# Compression limit of gas trapped in a round template cavity

Resist that covers the mouth of a blind hole in an imprint template seals the gas inside. If the gas cannot leave, the resist advances until the compressed gas balances the resist pressure and the capillary pull of the wall. The first calculation of this limit given below is **wrong**: it applies the capillary pressure of a long trench to a round hole. A force balance exposes the error, the shape of the meniscus locates it, and the mended derivation gives its size.

## Model and conventions

The hole is a rigid circular cylinder of diameter $d$, radius $a=d/2$ and depth $H$, closed by a flat end. Its cross-section is $A=\pi a^2$ and its volume is $V_0=AH$. The coordinate $z$ runs along the axis from the mouth, $z=0$, to the closed end, $z=H$. The premises are as follows.

1. At the moment of sealing, the gas fills the volume $V_0$ at the absolute pressure $p_0$.
2. The gas is ideal and stays at the temperature $T$. It enters neither the resist nor the template, so its amount is fixed.
3. The resist is an uncured, incompressible, nonvolatile liquid. It is connected to a reservoir at the absolute pressure $p_r>0$, and it is at rest in the final state.
4. The resist–gas interface has a constant tension $\gamma$. It is a smooth, axisymmetric meniscus that spans the hole and meets the side wall.
5. The wall is smooth and uniform, without contact-angle hysteresis. The contact angle $\theta$ is measured through the liquid, with $0<\theta<\pi/2$, and obeys Young's relation $\gamma_{SG}-\gamma_{SL}=\gamma\cos\theta$. Here $\gamma_{SG}$ and $\gamma_{SL}$ are the free energies per area of the dry and the wetted wall.
6. Gravity, line tension and forces across thin films are left out of the model.

Let $V$ be the volume of the gas and $p_g$ its absolute pressure. Because the meniscus is curved, the depth of the gas varies over the cross-section. We define the **unfilled depth fraction** $f$ through the mean depth $V/A$, and the **mean filled depth** $\ell$ as the remainder:

$$
f=\frac{V}{AH}=\frac{V}{V_0},\qquad \ell=(1-f)H. \tag{1}
$$

The pressure jump across the meniscus is counted as $\Delta p=p_g-p_r$, positive when the gas is at the higher pressure.

The worked setting is a hole of diameter $d$ = 1000 nm in a poorly wetting template with $\theta$ = 85°. The gas is sealed at $p_0$ = 100 kPa and $T$ = 300 K. The resist is held at $p_r$ = 100 kPa, equal to $p_0$, so that capillarity supplies the whole drive. We assume a surface tension $\gamma$ = 30 mN/m and a depth $H$ = 500 nm. All numerical results belong to this model system.

## The wrong attempt

**The argument in this section contains a faulty line, and its answer is wrong.**

A fixed amount of ideal gas at constant temperature obeys Boyle's law, $p_gV=p_0V_0$. With the definition of $f$ this reads

$$
p_g=\frac{p_0}{f}. \tag{W1}
$$

The resist wets the wall, so the meniscus supports a gas pressure above the resist pressure. The attempt takes the capillary pressure of a gap of width $w$ to be $2\gamma\cos\theta/w$ and inserts the diameter of the hole as the width:

$$
p_g-p_r=\frac{2\gamma\cos\theta}{d}\qquad\text{(wrong)}. \tag{W2}
$$

Eliminating $p_g$ between the two lines gives

$$
f_{\mathrm w}=\frac{p_0}{p_r+2\gamma\cos\theta/d}\qquad\text{(wrong)}. \tag{W3}
$$

The subscript w marks results of this attempt. In the worked setting, (W2) gives a jump of 5.23 kPa and a gas pressure of 105.2 kPa. The wrong unfilled fraction is $f_{\mathrm w}$ = 0.950, and the wrong mean filled depth is $\ell_{\mathrm w}$ = 24.8 nm.

## The symptom: the forces do not balance

Equation (W3) is dimensionless, decreases when the resist pressure rises, and tends to $p_0/p_r$ when $\theta\to\pi/2$ or $d\to\infty$. These properties would survive if the coefficient 2 were replaced by any other positive number. They therefore cannot test the coefficient, and we need a condition that depends on the geometry of the hole.

Such a condition follows from a virtual displacement. Move the whole meniscus, without changing its shape, by a small distance $\delta z$ toward the closed end. Its own area stays the same. The gas volume falls by $A\,\delta z$, which takes the work $p_gA\,\delta z$, while the reservoir supplies the work $p_rA\,\delta z$. A strip of wall of area $\pi d\,\delta z$ changes from dry to wet, and by Young's relation this lowers the surface free energy by $\pi d\,\gamma\cos\theta\,\delta z$. The free energy $G$ of the gas, the interfaces and the reservoir thus changes, to first order in $\delta z$, by

$$
\delta G=\left[(p_g-p_r)A-\pi d\,\gamma\cos\theta\right]\delta z .
$$

The net force toward the closed end is

$$
F_{\mathrm{net}}=-\frac{\delta G}{\delta z}
=\pi d\,\gamma\cos\theta-(p_g-p_r)\frac{\pi d^2}{4}. \tag{2}
$$

The first term is the pull of the wall along the contact line, and the second is the opposing pressure force. At equilibrium $F_{\mathrm{net}}$ must vanish. No value of the meniscus curvature entered (2), so it is an independent check on the attempt.

Inserting the pressure jump of (W2) gives

$$
F_{\mathrm{net,w}}=\pi d\,\gamma\cos\theta-\frac{\pi d\,\gamma\cos\theta}{2}
=\frac{\pi d\,\gamma\cos\theta}{2}>0. \tag{3}
$$

**Half of the pull of the wall is left unbalanced.** In the worked setting the wall pulls with 8.21 nN, whereas the pressure difference of the attempted state pushes back with 4.11 nN. The remaining force points into the hole. The attempted state is therefore no equilibrium, and the sign of (3) shows that the attempt stops the resist too early and leaves too much of the hole unfilled.

## The faulty line

Line (W1) follows from premises 1 and 2, and (W3) is correct algebra on the two lines before it. The fault lies in **(W2)**. To see what it omits, we apply the Young–Laplace law,

$$
\Delta p=\gamma(\kappa_1+\kappa_2), \tag{4}
$$

to a trench and to a hole. The principal curvatures $\kappa_1$ and $\kappa_2$ count as positive when the meniscus is concave as seen from the gas. Both fluids are at rest and gravity is absent, so $\Delta p$ has the same value at every point of the meniscus.

Describe the meniscus by its height $z=u$ and its slope angle $\psi$, where $\tan\psi$ is the derivative of $u$ with respect to distance from the centre. At a wall parallel to $z$, the contact angle fixes $\psi=\pi/2-\theta$, so that $\sin\psi=\cos\theta$ there.

**Long trench.** Let the walls stand at $x=\pm w/2$, and let the meniscus be uniform along the trench. The curvature across the trench is $\kappa_1=\mathrm d(\sin\psi)/\mathrm dx$, and the curvature along it is $\kappa_2=0$. Integrating (4) from the midplane, where $\psi=0$, gives $\sin\psi=x\,\Delta p/\gamma$. The condition at $x=w/2$ then yields

$$
\Delta p_{\mathrm{trench}}=\frac{2\gamma\cos\theta}{w}. \tag{5}
$$

**Round hole.** Let $r$ be the distance from the axis. A surface of revolution has the meridional curvature $\kappa_1=\mathrm d(\sin\psi)/\mathrm dr$ and the azimuthal curvature $\kappa_2=\sin\psi/r$. Equation (4) becomes

$$
\frac1r\frac{\mathrm d}{\mathrm dr}\left(r\sin\psi\right)=\frac{\Delta p}{\gamma}.
$$

Multiplying by $r$ and integrating from the axis gives

$$
\sin\psi=\frac{\Delta p}{2\gamma}\,r. \tag{6}
$$

Both curvatures are then equal to $\Delta p/2\gamma$, and the meniscus is a spherical cap of radius $R=2\gamma/\Delta p$. The condition $\sin\psi=\cos\theta$ at $r=a$ gives $R=a/\cos\theta$. We denote the resulting jump by $p_c$:

$$
p_c=\frac{2\gamma}{R}=\frac{4\gamma\cos\theta}{d}. \tag{7}
$$

A trench of width $w=d$ and the hole have the same circular arc as their central section, with the same curvature $\kappa_1=2\cos\theta/d$. The meniscus in the hole has a second curvature of equal size. Line (W2) keeps the first and drops the second.

The force balance gives the same factor. For a straight cavity with wetted perimeter $P$ and cross-section $A$, in which the meniscus can slide without changing shape, the argument leading to (2) gives $\Delta p=\gamma\cos\theta\,P/A$. A length $L$ of a long trench has $P=2L$ and $A=wL$, so $P/A=2/w$. The hole has $P/A=4/d$. At equal width, the resist in the hole wets twice as much wall for each unit of volume that it fills.

Equation (6) also shows that the attempt contradicts its own input. With the jump (W2), the spherical meniscus would meet the wall at an angle $\theta'$ given by $\cos\theta'=\tfrac12\cos\theta$. In the worked setting this is 87.5°, although the wall was specified to have a contact angle of 85°.

## The mended derivation

### Pressure balance

Boyle's law is kept, and (7) replaces the faulty line:

$$
p_g=\frac{p_0}{f},\qquad p_g=p_r+\frac{4\gamma\cos\theta}{d}.
$$

The equilibrium unfilled depth fraction is therefore

$$
\boxed{\,f_*=\frac{p_0}{p_r+4\gamma\cos\theta/d}\,} \tag{8}
$$

Both $p_0$ and $p_r$ are absolute pressures, because Boyle's law contains the absolute pressure of the gas. With $p_g-p_r=p_c$, the two terms of (2) cancel, and the symptom is gone.

In the worked setting $p_c$ = 10.5 kPa and the gas pressure is 110.5 kPa. The unfilled fraction is $f_*$ = 0.905, and the mean filled depth is $\ell_*$ = 47.3 nm.

### Position of the meniscus

Let the contact line lie at $z_c$ and the centre of the meniscus at $z_c-s$, where $s$ is the height of the cap. For a sphere of radius $R=a/\cos\theta$,

$$
s=R-\sqrt{R^2-a^2}=a\,\frac{1-\sin\theta}{\cos\theta}. \tag{9}
$$

A spherical cap of base radius $a$ and height $s$ has the area $\pi(a^2+s^2)$ and the volume $\pi s(3a^2+s^2)/6$. Dividing this volume by $A$ defines the mean cap height

$$
c(s)=\frac s2+\frac{s^3}{6a^2}. \tag{10}
$$

The gas occupies the cylinder between the contact line and the closed end, together with the cap on the mouth side of the contact line. Hence $fH=H-z_c+c$, or

$$
z_c=(1-f)H+c. \tag{11}
$$

In the worked setting $s$ = 21.8 nm and $c$ = 10.9 nm. The contact line stands 58.3 nm from the mouth, and the centre of the meniscus stands 36.4 nm from it. The mean filled depth lies between these two positions.

### Free-energy minimum

Minimising the free energy confirms (8) without using the Young–Laplace law. Take as trial menisci all spherical caps with $0<s<a$ that lie inside the hole, and treat $f$ and $s$ as independent variables.

The isothermal gas contributes $-p_0V_0\ln f$, up to a constant. The reservoir contributes $p_rV_0f$, since enlarging the gas volume pushes resist back against the pressure $p_r$. The meniscus contributes $\gamma$ times its area, and the wetted wall contributes $-2\pi az_c\gamma\cos\theta$. With (11), the sum is

$$
G=-p_0V_0\ln f+p_rV_0f+\pi\gamma(a^2+s^2)
-2\pi a\gamma\cos\theta\left[(1-f)H+c(s)\right]+\text{const}. \tag{12}
$$

This is a function of $f$ plus a function of $s$, so the two variables can be treated separately. Using $2\pi aH=4V_0/d$, we find

$$
\frac{\partial G}{\partial f}=V_0\left(-\frac{p_0}{f}+p_r+\frac{4\gamma\cos\theta}{d}\right),
$$

$$
\frac{\partial G}{\partial s}=\pi\gamma\left(2s-\frac{a^2+s^2}{a}\cos\theta\right).
$$

The first derivative vanishes at the value (8). The second vanishes at the roots of a quadratic, and the root with $0<s<a$ is (9). The second derivatives are

$$
\frac{\partial^2G}{\partial f^2}=\frac{p_0V_0}{f^2},\qquad
\frac{\partial^2G}{\partial s^2}=2\pi\gamma\left(1-\frac sa\cos\theta\right),
$$

and both are positive. The stationary state is thus the minimum of $G$ among the trial menisci. At fixed $p_r$, filling lowers the free energy as long as $f>f_*$ and raises it once $f<f_*$. In this sense $f_*$ is the compression limit of the trapped gas.

The attempted fraction lies on the slope above this minimum. At the cap height (9), and with $\xi=f_{\mathrm w}/f_*$, equations (8) and (12) give

$$
G(f_{\mathrm w})-G(f_*)=p_0V_0\left(\xi-1-\ln\xi\right). \tag{13}
$$

In the worked setting this excess is 4.69 × 10⁻¹⁷ J, or 1.1 × 10⁴ times the thermal energy $k_BT$.

### Range of validity

Equation (8) rests on premises 1 to 6 and on a meniscus that lies inside the hole. The contact line must not have reached the closed end, $z_c<H$, and the centre of the meniscus must have passed the mouth, $z_c-s\ge0$. By (11), these two conditions are

$$
\frac cH<f_*\le1-\frac{s-c}{H}. \tag{14}
$$

The depth $H$ is absent from (8) but enters its range. For the worked hole, (14) admits resist pressures from 91.8 kPa to 4.57 MPa, an interval that contains the chosen $p_r$.

## Size of the error

### The worked setting

The attempt uses $p_c/2$ in place of $p_c$. Equivalently, (W3) is formula (8) evaluated for a hole of twice the diameter. The relative error of the unfilled fraction is

$$
\varepsilon=\frac{f_{\mathrm w}-f_*}{f_*}
=\frac{p_r+p_c}{p_r+p_c/2}-1
=\frac{p_c}{2p_r+p_c}. \tag{15}
$$

Since $p_c$ and $p_r$ are positive, $0<\varepsilon<1$. The attempt overestimates the unfilled fraction, as the sign of the force (3) required.

For $p_r=p_0$ the mean filled depths are $\ell_*=Hp_c/(p_0+p_c)$ and $\ell_{\mathrm w}=Hp_c/(2p_0+p_c)$. Their relative difference is

$$
\frac{\ell_{\mathrm w}-\ell_*}{\ell_*}=-\frac{p_0}{2p_0+p_c}=-\frac{1-\varepsilon}{2}. \tag{16}
$$

| Quantity | Wrong attempt | Mended result | Relative error (%) |
|---|---|---|---|
| Capillary pressure (kPa) | 5.23 | 10.5 | -50.0 |
| Gas pressure (kPa) | 105.2 | 110.5 | -4.7 |
| Unfilled fraction | 0.950 | 0.905 | +5.0 |
| Mean gas depth (nm) | 475.2 | 452.7 | +5.0 |
| Mean filled depth (nm) | 24.8 | 47.3 | -47.5 |

The attempt misplaces the mean level of the resist by 22.5 nm. Measured against the gas depth, this is an error of 5.0 %, because the poorly wetting wall gives a capillary pressure of about a tenth of $p_r$, and the two pressures enter (8) as a sum. Measured against the filled depth, the same distance is a shortfall of 47.5 %. With $p_r=p_0$, all the filling is due to capillarity, and halving the capillary pressure removes nearly half of it.

### Dependence on resist pressure

By (15), raising $p_r$ at fixed $p_c$ reduces the relative error. The following rows keep the worked hole and the sealing pressure, and each satisfies (14).

| $p_r$ (kPa) | $f_{\mathrm w}$ (wrong) | $f_*$ | $\varepsilon$ (%) |
|---|---|---|---|
| 100 | 0.950 | 0.905 | 4.97 |
| 200 | 0.487 | 0.475 | 2.55 |
| 500 | 0.198 | 0.196 | 1.04 |
| 1000 | 0.0995 | 0.0990 | 0.520 |

The unbalanced force (3) does not depend on $p_r$. The force check therefore reveals the slip equally in every row, even as the two fractions approach each other.

Solving (8) for the resist pressure that compresses the gas to a chosen fraction $f_t$ within the range (14) gives

$$
p_r=\frac{p_0}{f_t}-p_c. \tag{17}
$$

The attempt overstates this pressure by $p_c/2$, whatever the target. For $f_t$ = 0.1, the required pressure is 989.5 kPa, and the attempt asks for 994.8 kPa.

### Dependence on diameter

Since $p_c\propto1/d$, the relative error (15) grows as the hole narrows. The following rows keep $p_r=p_0$ and the values of $\gamma$, $\theta$ and $H$, and each again satisfies (14).

| $d$ (nm) | $p_c$ (kPa) | $f_{\mathrm w}$ (wrong) | $f_*$ | $\varepsilon$ (%) |
|---|---|---|---|---|
| 1000 | 10.5 | 0.950 | 0.905 | 4.97 |
| 200 | 52.3 | 0.793 | 0.657 | 20.7 |
| 100 | 105 | 0.657 | 0.489 | 34.3 |
| 50 | 209 | 0.489 | 0.323 | 51.1 |

The absolute error passes through a maximum. With $y=p_c/p_r$,

$$
f_{\mathrm w}-f_*=\frac{p_0}{p_r}\,\frac{y}{(1+y)(2+y)}. \tag{18}
$$

The derivative of the last factor is $(2-y^2)/[(1+y)^2(2+y)^2]$, which changes from positive to negative at $y=\sqrt2$. At fixed pressures the largest difference is therefore $(3-2\sqrt2)\,p_0/p_r$. For the worked pressures, tension and contact angle it is 0.172 and occurs at $d$ = 74.0 nm, compared with a difference of 0.0450 in the worked hole.

The unfilled depth fraction is plotted against the hole diameter for the attempt (W3) and the mended result (8), together with their difference, at $p_r=p_0$ = 100 kPa, $\gamma$ = 30 mN/m and $\theta$ = 85°. On the logarithmic axis the wrong curve is the correct one shifted toward smaller diameters by a factor of 2, so it lies too high everywhere. The gap is largest at the marked diameter of 74.0 nm and shrinks both in wide holes, where the gas is barely compressed, and in narrow ones, where both fractions become small.

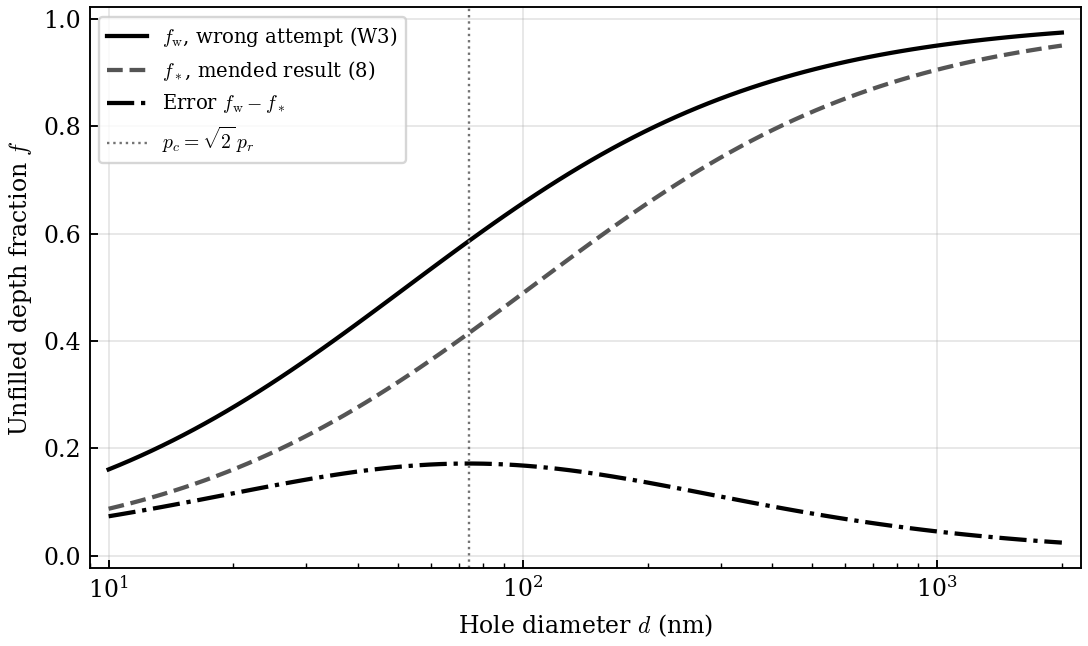

### Effect on an inferred contact angle

Suppose that the equilibrium fraction $f_*$ of a round hole is known and that (W3) is solved for the contact angle. Equating (W3), at an apparent angle $\theta_{\mathrm{app}}$, to (8) gives

$$
\cos\theta_{\mathrm{app}}=2\cos\theta. \tag{19}
$$

The worked hole would be assigned an angle of 80.0° instead of 85°, so the template would appear to wet better than it does. Equation (19) contains neither $d$ nor $p_r$. The wrong formula with this one false angle thus reproduces (8) for every diameter and resist pressure in the range of validity, and varying either of them cannot expose the slip unless $\theta$ is known independently. For $\theta<\pi/3$ the right side of (19) exceeds 1, and no contact angle brings the trench formula into agreement with the round hole.